CAPTURE-TO-EMISSION TIME RATIO OF AN OXIDE DEFECT

Problem

An oxide defect exchanges single electrons with one reservoir in thermal equilibrium. Find the ratio of its mean capture time τ_c to its mean emission time τ_e. Show how the ratio depends on the capture cross-section and on the tunnelling factor. Evaluate the ratio for a model border trap in Al2O3 on InGaAs.

Premises and conventions

P1. The defect has two charge states: empty (0) and filled with one additional electron (1). τ_c is the mean time that the empty defect waits for a capture, and τ_e is the mean time that the filled defect waits for an emission.

P2. The reservoir consists of independent electrons at temperature T with Fermi level E_F. A reservoir state r of energy E_r, spin included in the label r, is occupied with probability

f_r = 1/[1 + exp(β(E_r − E_F))], β = 1/(kT).

P3. Between two exchanges, the internal states of the defect and the vibrations of its lattice return to equilibrium at the same T. Each charge state therefore has a constant rate of leaving it.

P4. The coupling between defect and reservoir is weak, so that Fermi's golden rule gives the transition rates.

P5. All electron energies have one common zero. The microstates i of the empty defect with its lattice have energies ε_i, and the microstates j of the filled defect with its lattice have energies ε_j. Their partition functions are written as

Z_0 = Σ_i exp(−βε_i) = g_0 exp(−βF_0),
Z_1 = Σ_j exp(−βε_j) = g_1 exp(−βF_1).

Here g_0 and g_1 are the electronic degeneracies, and F_0 and F_1 are the free energies that remain when the degeneracies are taken out. The trap level is E_T = F_1 − F_0, and the degeneracy ratio is g = g_0/g_1, empty over filled. Hence

Z_0/Z_1 = g exp(βE_T).   (1)

Solution

Step 1. From times to rates.

By P3, the waiting time t in a state that is left at the constant rate K has the probability density K exp(−Kt). Its mean is

∫ t K exp(−Kt) dt = 1/K, taken from t = 0 to ∞.

The capture rate is therefore 1/τ_c, and the emission rate is 1/τ_e.

Step 2. One microscopic transition and its reverse.

Consider the capture of an electron from an occupied state r, during which the defect goes from microstate i to microstate j. By the golden rule, its rate is

K_r,ij = (2π/ħ) |V_r,ij|² δ(ε_j − ε_i − E_r).

The reverse transition emits the electron from microstate j into the empty state r and leaves the defect in microstate i. Its matrix element is the complex conjugate of V_r,ij, because the coupling is Hermitian. The delta function is even. Both directions thus have the same rate K_r,ij.

Step 3. Thermal average over the microstates.

Let w_c,r be the capture rate from state r when r is occupied, and w_e,r the emission rate into r when r is empty. Averaging over the initial microstates and summing over the final ones gives

w_c,r = (1/Z_0) Σ_i Σ_j exp(−βε_i) K_r,ij,
w_e,r = (1/Z_1) Σ_i Σ_j exp(−βε_j) K_r,ij.

The delta function in K_r,ij enforces ε_j = ε_i + E_r. In the second sum, exp(−βε_j) can therefore be replaced by exp(−βE_r) exp(−βε_i):

w_e,r = (Z_0/Z_1) exp(−βE_r) w_c,r.

With equation (1) this becomes

w_e,r = g exp(β(E_T − E_r)) w_c,r.   (2)

Step 4. Sum over the reservoir.

Capture needs an occupied reservoir state, and emission needs an empty one:

1/τ_c = Σ_r f_r w_c,r,
1/τ_e = Σ_r (1 − f_r) w_e,r.

The Fermi function of P2 satisfies

1 − f_r = f_r exp(β(E_r − E_F)).   (3)

Inserting (2) and (3) into the emission rate gives

1/τ_e = Σ_r f_r exp(β(E_r − E_F)) g exp(β(E_T − E_r)) w_c,r.

The energy E_r cancels in the product of the exponentials. What remains of them does not depend on r and can be taken out of the sum:

1/τ_e = g exp(β(E_T − E_F)) Σ_r f_r w_c,r = g exp(β(E_T − E_F)) (1/τ_c).

Multiplication by τ_c yields the result:

τ_c/τ_e = g exp[(E_T − E_F)/(kT)], g = g_0/g_1.   (4)

Step 5. Cross-section and tunnelling factor.

The cross-section and the tunnelling factor enter through w_c,r. Equation (2) passes them on to w_e,r, and the same sum Σ_r f_r w_c,r then appears in both rates. It cancels in (4), even if the two factors depend on energy. At fixed E_T, E_F, T and g, the ratio is therefore independent of both.

The separate times do depend on them. If every w_c,r is multiplied by a common factor A, both τ_c and τ_e are divided by A.

Step 6. Check against equilibrium statistics.

Let n be the probability that the defect is filled. It obeys

dn/dt = (1 − n)/τ_c − n/τ_e.

In the steady state dn/dt = 0, so that

n = τ_e/(τ_c + τ_e) = 1/(1 + τ_c/τ_e).

Equilibrium statistics gives n without any rates. The grand partition function of the defect is

Ξ = Z_0 + Z_1 exp(βE_F),

and the mean number of additional electrons is

n = kT ∂(ln Ξ)/∂E_F = 1/[1 + (Z_0/Z_1) exp(−βE_F)] = 1/[1 + g exp(β(E_T − E_F))].

Comparing the two expressions for n reproduces (4), including the position of g.

Step 7. Fermi level of equal times.

Setting τ_c/τ_e = 1 in (4) gives

E_F = E_T + kT ln g.

At this Fermi level the defect is filled with probability 1/2. For g = 1 it coincides with E_T.

Numerical illustration: border trap in Al2O3 on InGaAs

The reservoir is the InGaAs channel at T = 300 K, and exchange with the gate is excluded. The following parameters of the model are assumed:

– degeneracies g_0 = 1 (empty, no unpaired spin) and g_1 = 2 (filled, one unpaired spin), hence g = 1/2;
– trap level at zero oxide field: Δ = 0.30 eV above the conduction band edge E_C of the channel at the interface;
– channel Fermi level at the interface: ζ = E_F − E_C = 0.10 eV;
– trap depth in the oxide, measured from the interface: x = 1.2 nm;
– uniform oxide field of magnitude 𝓔 = 0.1 V/nm, directed from the gate to the channel;
– a trap level that follows the local electrostatic potential rigidly.

(a) Trap level relative to the Fermi level.

With this field direction, the potential at depth x is higher than at the interface by 𝓔x. With q the elementary charge, the energy of an electron there is lower by q𝓔x = 0.120 eV. Therefore

E_T − E_F = Δ − q𝓔x − ζ = 0.0800 eV.

(b) Ratio of the times.

The thermal energy is kT = 25.9 meV, and the exponent in (4) is (E_T − E_F)/(kT) = 3.09. Hence

τ_c/τ_e = (1/2) exp(3.09) = 11.0.

(c) Capture time and occupancy.

Let the mean emission time of this model trap be given as τ_e = 2 ms. Then

τ_c = (τ_c/τ_e) τ_e = 22.1 ms.

The equilibrium probability of finding the trap filled is

n = 1/(1 + τ_c/τ_e) = 0.0831.

(d) Condition for equal times.

By Step 7, the times are equal when E_F − E_T = kT ln(1/2) = −17.9 meV. Starting from the value in (a), E_F has to rise relative to E_T by

(E_T − E_F) + kT ln g = 62.1 meV.

The ratio τ_c/τ_e is plotted on a logarithmic scale against the channel Fermi level ζ, for the model trap with g = 1/2 and for comparison with g = 1, at fixed T = 300 K, Δ = 0.30 eV, x = 1.2 nm and 𝓔 = 0.1 V/nm. Both curves fall exponentially as the Fermi level rises. For g = 1 the times are equal at E_F = E_T, whereas for g = 1/2 they are already equal 17.9 meV below E_T, at ζ = 0.162 eV.

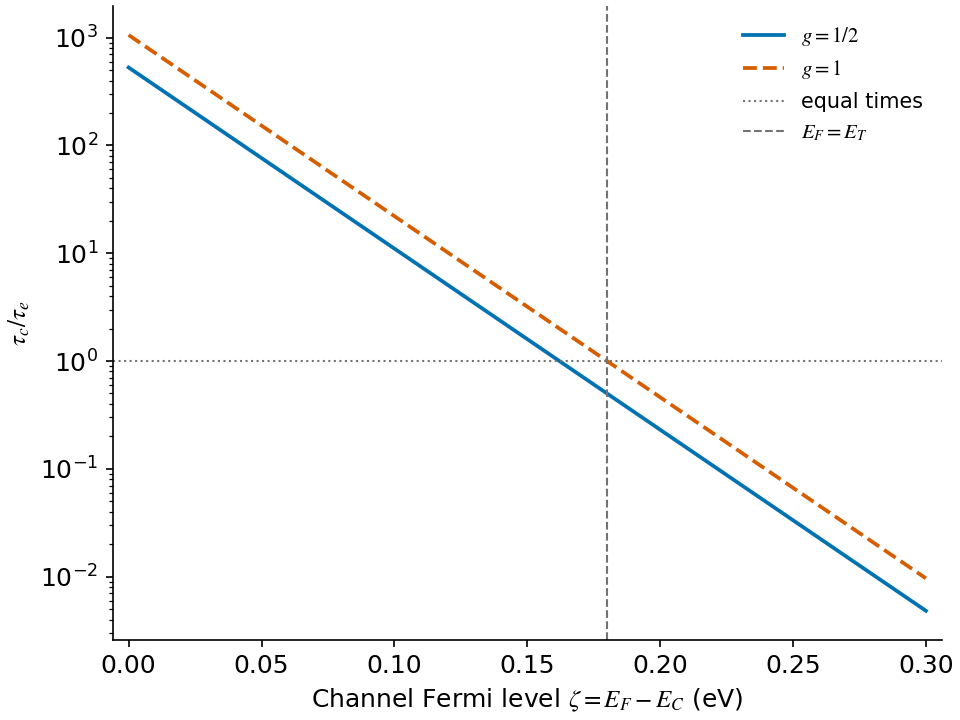

Answer: τ_c/τ_e = g exp[(E_T − E_F)/(kT)] with g = g_0/g_1, under premises P1 to P5. For the model border trap, the ratio is 11.0.